# Oscillator sum rule for the extinction coefficient

The extinction coefficient $\beta$ of a material, weighted with photon energy and integrated over the whole spectrum, is fixed by the density of its electrons:

$$\int_0^\infty E\,\beta(E)\,dE=\frac{\pi}{4}\,(\hbar\omega_p)^2 ,\qquad \omega_p^2=\frac{n_e e^2}{\varepsilon_0 m}.$$

Here $n_e$ is the number density of all electrons, core and valence together, $m$ the electron mass and $e$ the elementary charge. The derivation below uses causality, passivity and the free-electron limit. Stopping the integral at a finite energy then defines an effective number of electrons per atom.

## Conventions and premises

Fields vary as $e^{-i\omega t}$, and $E=\hbar\omega$ is the photon energy. The relative permittivity is $\varepsilon=\varepsilon_1+i\varepsilon_2$. The complex refractive index is

$$N=n+i\beta=1-\delta+i\beta,\qquad N^2=\varepsilon .$$

A plane wave travelling along $s$ has the amplitude $e^{i\omega Ns/c}$. Its intensity falls as $e^{-\mu s}$ with

$$\mu=\frac{2\omega\beta}{c}=\frac{2E\beta}{\hbar c}.$$

Absorption therefore means $\beta>0$ in this convention.

The premises are:

1. **Linear, local, isotropic response.** The medium is homogeneous and nonmagnetic, and one function $\varepsilon(\omega)$ describes it.
2. **Causality.** The polarization depends on present and past fields. As a function of complex frequency $z$, $\varepsilon(z)$ is analytic for $\operatorname{Im}z>0$. It is also taken to be continuous up to the real axis, which excludes the pole at $z=0$ of a conductor with a steady current.
3. **Real response.** Real fields give real polarizations, so $\varepsilon(-z^*)=\varepsilon(z)^*$.
4. **Passivity.** The medium extracts energy from the wave or leaves it unchanged: $\varepsilon_2(\omega)\ge0$ for $\omega>0$.
5. **Free-electron limit.** As $|z|\to\infty$ in the closed upper half plane, every electron responds as a free, nonrelativistic particle driven by the macroscopic field. The nuclei are fixed.

## Step 1: the permittivity at high frequency

Premise 5 gives the equation of motion of an electron in the field $\mathcal E e^{-izt}$:

$$m\ddot x=-e\,\mathcal E e^{-izt}.$$

Two time derivatives of $e^{-izt}$ give the factor $-z^2$, so

$$x=\frac{e\mathcal E}{mz^2}\,e^{-izt}.$$

The dipole moment per electron is $-ex$. The polarization amplitude of $n_e$ electrons per volume is $-n_ee^2\mathcal E/(mz^2)$. Dividing by $\varepsilon_0\mathcal E$ gives the susceptibility, and hence

$$\varepsilon(z)=1-\frac{\omega_p^2}{z^2}+o(z^{-2}),\qquad |z|\to\infty .$$

The symbol $o(z^{-2})$ stands for a remainder which, multiplied by $z^2$, tends to zero uniformly over the directions in the closed upper half plane.

## Step 2: the refractive index is analytic too

The sum rule concerns $N=\sqrt\varepsilon$, and a square root can have branch points where its argument vanishes. It is enough to show that $\varepsilon$ does not reach zero or a negative real value anywhere in the open upper half plane.

**First quadrant.** Write $z=x+iy$ and $\varepsilon=u+iv$. Since $\varepsilon$ is analytic, $v$ is harmonic. Its values on the boundary of the first quadrant are known:

- On the positive real axis, $v\ge0$ by passivity.
- On the positive imaginary axis, $-z^*=z$. Premise 3 then makes $\varepsilon$ real, so $v=0$.
- At infinity, $\varepsilon\to1$, so $v\to0$.

By the minimum principle for harmonic functions, $v\ge0$ inside the quadrant. If $v$ vanished at one interior point, it would vanish throughout, and $\varepsilon$ would be constant. That contradicts Step 1 with $\omega_p>0$. Hence $v>0$ in the open first quadrant, and $\varepsilon$ is not real there.

**Second quadrant.** Premise 3 maps this quadrant to the first and conjugates $\varepsilon$. Hence $v<0$ there, and again $\varepsilon$ is not real.

**Imaginary axis.** Here $v=0$, while $v>0$ immediately to the right, so $\partial v/\partial x\ge0$. A Cauchy–Riemann equation gives

$$\frac{\partial u}{\partial y}=-\frac{\partial v}{\partial x}\le0 .$$

Thus $\varepsilon(iy)$ does not increase with $y$. Since it tends to 1 as $y\to\infty$, it satisfies $\varepsilon(iy)\ge1$. By continuity, $\varepsilon(0)\ge1$ as well.

The principal square root $N(z)=\sqrt{\varepsilon(z)}$ is therefore analytic in the open upper half plane. It extends continuously to the real axis: for $\omega>0$ the phase of $\varepsilon$ lies between 0 and $\pi$, so the phase of $N$ lies between 0 and $\pi/2$. This gives $n\ge0$ and $\beta\ge0$, the branch that describes a decaying wave in an absorbing medium. The root also inherits the symmetry

$$N(-\omega)=N(\omega)^* ,$$

so $n$ is even in $\omega$ and $\beta$ is odd.

## Step 3: the index at high frequency

For small $a$, $\sqrt{1-a}=1-a/2+o(a)$. With $a=\omega_p^2/z^2+o(z^{-2})$ from Step 1,

$$N(z)-1=-\frac{\omega_p^2}{2z^2}+o(z^{-2}).$$

The factor $1/2$ comes from the square root. It will make the right side of the rule for $\beta$ half of that for $\varepsilon_2$.

## Step 4: the contour integral

Consider the function $z\,[N(z)-1]$. It is analytic in the open upper half plane and continuous on the real axis. Integrate it along the real axis from $-R$ to $R$, then back along the semicircle $z=Re^{i\theta}$ with $\theta$ running from 0 to $\pi$. Cauchy's theorem gives zero for the closed path:

$$\int_{-R}^{R}\omega\,[N(\omega)-1]\,d\omega+\int_{\text{arc}}z\,[N(z)-1]\,dz=0 .$$

On the arc, $dz=iz\,d\theta$. Step 3 gives

$$\int_{\text{arc}}z\,[N-1]\,dz=\int_0^\pi\left(-\frac{\omega_p^2}{2z}\right)iz\,d\theta+o(1)
=-\frac{i\pi}{2}\,\omega_p^2+o(1).$$

The remainder vanishes because it is an $o(z^{-1})$ integrand on a path of length $\pi R$. Letting $R\to\infty$,

$$\lim_{R\to\infty}\int_{-R}^{R}\omega\,[n-1+i\beta]\,d\omega=\frac{i\pi}{2}\,\omega_p^2 .$$

The function $\omega(n-1)$ is odd and cancels between the two halves of the axis. The function $\omega\beta$ is even, so its halves add:

$$2i\int_0^\infty\omega\,\beta(\omega)\,d\omega=\frac{i\pi}{2}\,\omega_p^2
\quad\Longrightarrow\quad
\int_0^\infty\omega\,\beta(\omega)\,d\omega=\frac{\pi}{4}\,\omega_p^2 .$$

The integrand on the right is nonnegative, so the existence of the limit establishes convergence. With $E=\hbar\omega$, one factor $\hbar$ comes from $E$ and another from $dE$:

$$\boxed{\int_0^\infty E\,\beta(E)\,dE=\frac{\pi}{4}\,(\hbar\omega_p)^2}$$

In terms of the absorption coefficient, $E\beta=\hbar c\,\mu/2$, and the same rule reads

$$\int_0^\infty\mu(E)\,dE=\frac{\pi(\hbar\omega_p)^2}{2\hbar c}.$$

At fixed electron density, a change of bonding can therefore move absorption along the energy axis but cannot change the area under $\mu(E)$.

## Step 5: the effective number of electrons

Let the material contain $n_a$ atoms per volume with $Z$ electrons each, so $n_e=Zn_a$. Define the plasma energy belonging to one electron per atom:

$$E_1^2=\frac{\hbar^2e^2n_a}{\varepsilon_0m},\qquad(\hbar\omega_p)^2=Z E_1^2 .$$

Dividing the integral up to a cutoff $E$ by $\pi E_1^2/4$ defines

$$n_\beta(E)=\frac{4}{\pi E_1^2}\int_0^E E'\beta(E')\,dE' .$$

Since $\beta\ge0$, this number does not decrease with $E$. It starts at zero and tends to $Z$. It measures how much of the sum rule has been used up to the cutoff, expressed in electrons per atom.

It need not be an integer, and it depends on which optical function is integrated. To see this, apply the contour argument to $z(N-1)^2$. By Step 3 this function falls as $z^{-3}$, so its arc contribution tends to zero. Since $\operatorname{Im}(N-1)^2=2(n-1)\beta$, the even part of the integrand on the real axis gives

$$\int_0^\infty E\,\beta\,(n-1)\,dE=0 .$$

With $\varepsilon_2=2n\beta=2\beta+2(n-1)\beta$, it follows that

$$\int_0^\infty E\,\varepsilon_2\,dE=\frac{\pi}{2}(\hbar\omega_p)^2 .$$

The corresponding partial count is

$$n_\varepsilon(E)=\frac{2}{\pi E_1^2}\int_0^E E'\varepsilon_2(E')\,dE' .$$

Both counts tend to $Z$. At a finite cutoff, their difference is

$$n_\varepsilon(E)-n_\beta(E)=\frac{4}{\pi E_1^2}\int_0^E E'\beta\,(n-1)\,dE'
=\frac{4}{\pi E_1^2}\int_E^\infty E'\beta\,(1-n)\,dE' .$$

The second form follows because the integral over all energies vanishes. "Electrons that have contributed up to $E$" is thus a statement about the chosen integral, and the choice has to be named.

## Numerical illustration: a boron model up to 180 eV

Boron has $Z=5$. The following model solid assigns two electrons to the K shell and three to the valence shell. Its assumed parameters are:

- atomic density $n_a=$ 1.3 × 10²³ cm$^{-3}$,
- valence resonance energy $E_v=$ 8 eV,
- valence damping energy $\Gamma=$ 6 eV,
- K threshold $E_K=$ 190 eV.

The cutoff of 180 eV lies below the model's K edge. All results below belong to this model.

**Permittivity.** The valence electrons form one damped oscillator, and the K electrons absorb above a threshold:

$$\varepsilon(E)=1+\frac{3E_1^2}{E_v^2-E^2-i\Gamma E}+\frac{2E_1^2}{E_K^2\,(1+r)^2},\qquad r=\sqrt{1-\frac{E^2}{E_K^2}} .$$

In the upper half plane, $r$ is the root with positive real part, so $1+r$ has no zero. The valence term has its poles in the lower half plane. Both terms are causal and satisfy the symmetry of premise 3.

Below the threshold, $r$ is real and the K term does not absorb. Above it, the limit from the upper half plane is $r=-iq$ with $q=\sqrt{E^2/E_K^2-1}$, and

$$\frac{1}{(1-iq)^2}=\frac{1-q^2+2iq}{(1+q^2)^2} .$$

The imaginary part is positive, as passivity requires. The imaginary part of the valence term is positive for $E>0$ as well.

At high energy, $r^2\to-E^2/E_K^2$, so the K term tends to $-2E_1^2/E^2$. The valence term tends to $-3E_1^2/E^2$. Their sum is $-5E_1^2/E^2$, the free-electron limit for all five electrons. The model therefore satisfies every premise used above.

**Extinction coefficient.** Separating $N^2=\varepsilon$ into real and imaginary parts gives $n^2-\beta^2=\varepsilon_1$ and $2n\beta=\varepsilon_2$. Since $n^2+\beta^2=|\varepsilon|$,

$$n=\sqrt{\frac{|\varepsilon|+\varepsilon_1}{2}},\qquad\beta=\frac{\varepsilon_2}{2n}.$$

**The full sum.** The assumed density gives $E_1=$ 13.39 eV. For all five electrons, $\hbar\omega_p=\sqrt5\,E_1=$ 29.94 eV. The right side of the sum rule is

$$\frac{\pi}{4}(\hbar\omega_p)^2=703.9\ \text{eV}^2 .$$

**The sum up to the cutoff.** Numerical integration of the model's $E\beta$ gives

$$\int_0^{E_c}E\,\beta\,dE=412.8\ \text{eV}^2,\qquad E_c=180\ \text{eV}.$$

Division by $\pi E_1^2/4$ yields the effective number. The complete account is:

| Energy interval | Contribution to $n_\beta$, electrons per atom |
|---|---|
| 0 to 180 eV | 2.9324 |
| 180 to 190 eV | 0.0034 |
| above 190 eV | 2.0642 |
| all energies | 5.0000 |

The last row reproduces $Z=5$.

**Why the count at the cutoff is below three.** The two counts of Step 5 separate the causes. Below $E_K$ the K term has no imaginary part, so $n_\varepsilon$ collects valence absorption alone. At the cutoff it equals 2.9363.

Taken by itself, the valence term satisfies the premises with three electrons per atom, so its full $\varepsilon_2$ count is 3. The missing 0.0637 is valence absorption above the cutoff. The further difference $n_\varepsilon-n_\beta=$ 0.0039 comes from the factor $n$ in $\varepsilon_2=2n\beta$.

The effective number of electrons per atom, counted as $n_\beta$ and as $n_\varepsilon$, is plotted against the cutoff energy $E$ for the boron model with $n_a=$ 1.3 × 10²³ cm$^{-3}$, $E_v=$ 8 eV, $\Gamma=$ 6 eV and $E_K=$ 190 eV. At low cutoffs $n_\varepsilon$ runs well ahead of $n_\beta$, but the two nearly coincide by the time they level off just below three. Above the K threshold both rise again and approach $Z=5$.

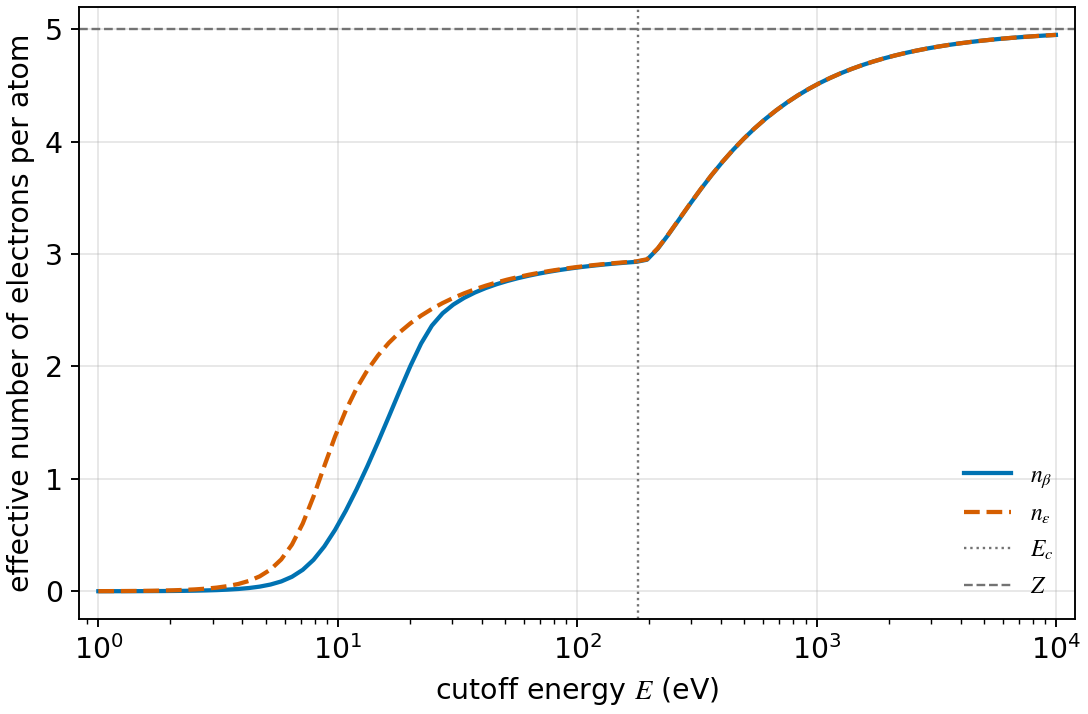

The model thus gives

$$n_\beta(180\ \text{eV})=2.932\ \text{electrons per atom}.$$

The interval above the K threshold contributes more than two electrons per atom to $n_\beta$, although the K shell holds two. The partial $\beta$ sum is an effective number and not the occupation of a shell.